# How electrons reshape a lattice vibration

Picture a model crystal: a simple cubic lattice of ions with bare charge 3, each held to its site by a spring and carrying electrons that can polarize. In a long-wavelength vibration the ions move either across the wave direction (transverse, frequency $\nu_{TO}$) or along it (longitudinal, $\nu_{LO}$). Only the longitudinal wave creates a macroscopic electric field, which pushes the ions back. The difference of squared frequencies, $S^2$, measures this electrical coupling. The electronic permittivity $\varepsilon_\infty$ tells how strongly the electrons respond; at 1 they don't.

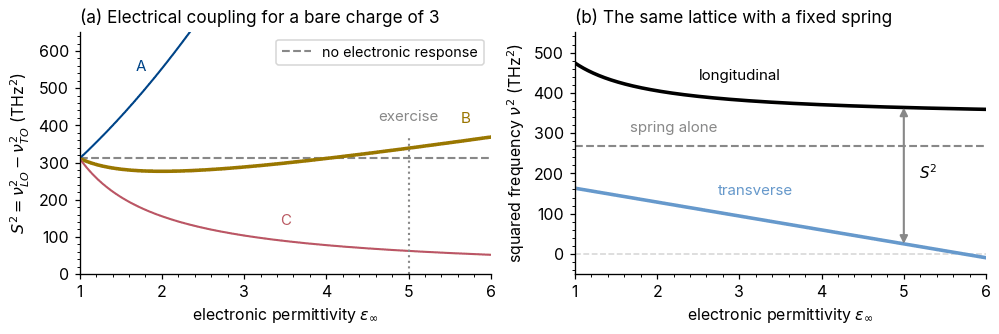

**1. In panel (a), A and C each keep just one electronic effect. Which one keeps only screening?**

Screening divides the macroscopic field by $\varepsilon_\infty$, so its curve must halve between 1 and 2. C does.

A keeps the other effect. Electrons polarized by the local field add to the dipole of a moving ion, raising its effective charge from 3 to $3(\varepsilon_\infty+2)/3=\varepsilon_\infty+2$. Charge counts twice, once in making the field and once in feeling it, so A rises as the square.

**2. B contains both effects. What happens where it climbs back to the dashed line?**

Read the permittivity at that crossing and add 2: the effective charge is twice the bare 3. Its square has grown fourfold, and screening removes exactly that factor. The coupling equals that of a crystal with rigid electrons, although its electrons respond strongly.

**3. In panel (b), find where the "spring alone" line runs midway between the two branches. Why does B have its minimum at the same permittivity?**

Local fields lower the transverse branch, while the longitudinal branch is raised. With $S_0^2$ the dashed level of panel (a), the distances from the spring line are

$$\text{down: }\frac{S_0^2}{9}(2+\varepsilon_\infty),\qquad \text{up: }\frac{S_0^2}{9}\left(2+\frac{4}{\varepsilon_\infty}\right).$$

Their sum is $S^2$. Since $\varepsilon_\infty$ and $4/\varepsilon_\infty$ have a fixed product, their sum is smallest when they are equal, which is also when the two distances match. To the right of this point $S^2$ grows even though both branches fall: the transverse one falls faster.

**4. Starting from the arrow, predict where the transverse branch reaches zero. Does the coupling show any sign of it?**

The blue line drops from about 160 to 25 THz² over four units of permittivity, or roughly 34 per unit. The remaining 25 therefore lasts another 0.7 units. Beyond that, $\nu_{TO}^2$ is negative: a uniform displacement grows instead of oscillating.

B passes this permittivity smoothly. The spring contributes equally to both branches and cancels from $S^2$, so the coupling cannot reveal how close the balance is. At the zero itself, $\nu_{LO}^2=S^2$: the black curve in (b) and B in (a) both read about 360 THz².

This zero concerns uniform motion only. With site springs this weak, the model is already unstable at some shorter wavelengths at the arrow's permittivity; a stable crystal there would also need short-range forces between cells.